# Formic acid reduction of copper oxide: one ratio, two regimes

**On the premises.** A free oxide site forms formate at rate $k_1p$, where $p$ is the acid's partial pressure. Formate decomposes irreversibly to metal at rate $k_2$, and a fresh oxide site then takes its place, so the number of sites stays constant. With formate coverage $\theta$, the steady balance $k_1p(1-\theta)=k_2\theta$ gives

$$\theta=\frac{k_1p}{k_1p+k_2},\qquad r=k_2\theta=\frac{k_1k_2p}{k_1p+k_2}.$$

Here $r$ is the rate per site.

**On dimensions.** The four quantities $r,k_1,p,k_2$ contain two dimensions, time and pressure. Two groups remain, $r/k_2$ and $x=k_1p/k_2$, related by $r/k_2=x/(1+x)=\theta$.

**On the activation energy.** Let $k_i=A_ie^{-E_i/RT}$ with constant $A_i$ and molar gas constant $R$, and define $E=-R\,\partial\ln r/\partial(1/T)$ at fixed $p$. Since $\ln r=\ln k_1+\ln k_2+\ln p-\ln(k_1p+k_2)$,

$$E=E_1+E_2-\frac{k_1p\,E_1+k_2E_2}{k_1p+k_2}=(1-\theta)E_1+\theta E_2.$$

The reaction order is $n=\partial\ln r/\partial\ln p=1-\theta$, so the weight of $E_1$ is the order in acid.

**On the limits.** Write $\Delta=E_2-E_1$ and expand in $x$ or $1/x$:

| Regime | $r$ | $E$ |
|---|---|---|
| $x\ll1$: small $p$ or $k_1$, large $k_2$ | $k_1p(1-x)$ | $E_1+\Delta x$ |
| $x\gg1$: large $p$ or $k_1$, small $k_2$ | $k_2(1-1/x)$ | $E_2-\Delta/x$ |

The tabulated rates fall short of the full $r$ by the fractions $x^2$ and $1/x^2$. The crossover $x=1$ lies at $p^*=k_2/k_1$, where $\theta=1/2$.

At fixed $k_1,k_2$, the energies enter linearly. For $E_1\ll xE_2$ the leading term is $\theta E_2$, with correction $(1-\theta)E_1$; for $E_1\gg xE_2$ these roles exchange.

**On temperature.** Let $x_0$ be the ratio at $T_0$. For $\Delta\ne0$,

$$x=\exp\left[\frac{\Delta}{R}\left(\frac1T-\frac1{T^*}\right)\right],\qquad \frac1{T^*}=\frac1{T_0}-\frac{R\ln x_0}{\Delta},$$

provided the last expression is positive. For $\Delta>0$, cooling leads to $E_2$. Heating leads towards $E_1$, but $x$ stops at $x_\infty=e^{-\Delta/RT^*}$, so the small-$x$ regime requires $\Delta\gg RT^*$. For $\Delta<0$ the two regimes exchange places. For either sign,

$$\frac{dE}{dT}=-\frac{\Delta^2\theta(1-\theta)}{RT^2}<0.$$

**On the numbers.** Take 180 °C and 3 percent acid at an assumed total pressure of 100 kPa. At this temperature the assumed constants are $k_1=$ 0.1 kPa⁻¹ s⁻¹ and $k_2=$ 0.1 s⁻¹, with assumed energies $E_1=$ 40 and $E_2=$ 110 kJ/mol. The results are the model's:

- $x_0=$ 3, $\theta=$ 0.750, $r=$ 0.0750 s⁻¹ and $E=$ 92.5 kJ/mol.
- The large-$x$ rate with its correction is 0.0667 s⁻¹, low by 11.1 percent.
- The crossovers are $p^*=$ 1 kPa at this temperature and $T^*=$ 208 °C at this pressure.
- Coverage falls from 9/10 to 1/10 between 155 and 278 °C.
- Locally, $E$ changes by −0.538 kJ/mol per kelvin, and $x_\infty=$ 2.6 × 10⁻⁸.

The full rate stays below both straight lines and follows the lower one on either side of their crossing at $T^*$: $k_2$ on the cold side, $k_1p$ on the hot side. The rate per site is plotted on a logarithmic scale against inverse temperature, with the acid pressure held at 3 kPa and the constants continued from 180 °C with the assumed energies $E_1=$ 40 and $E_2=$ 110 kJ/mol.

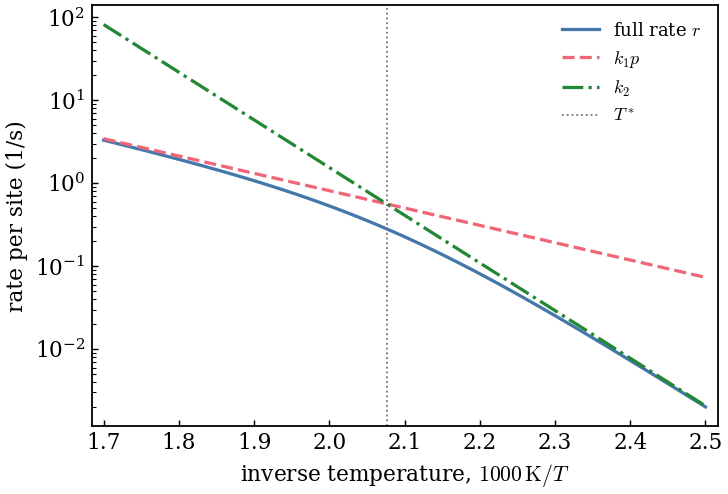

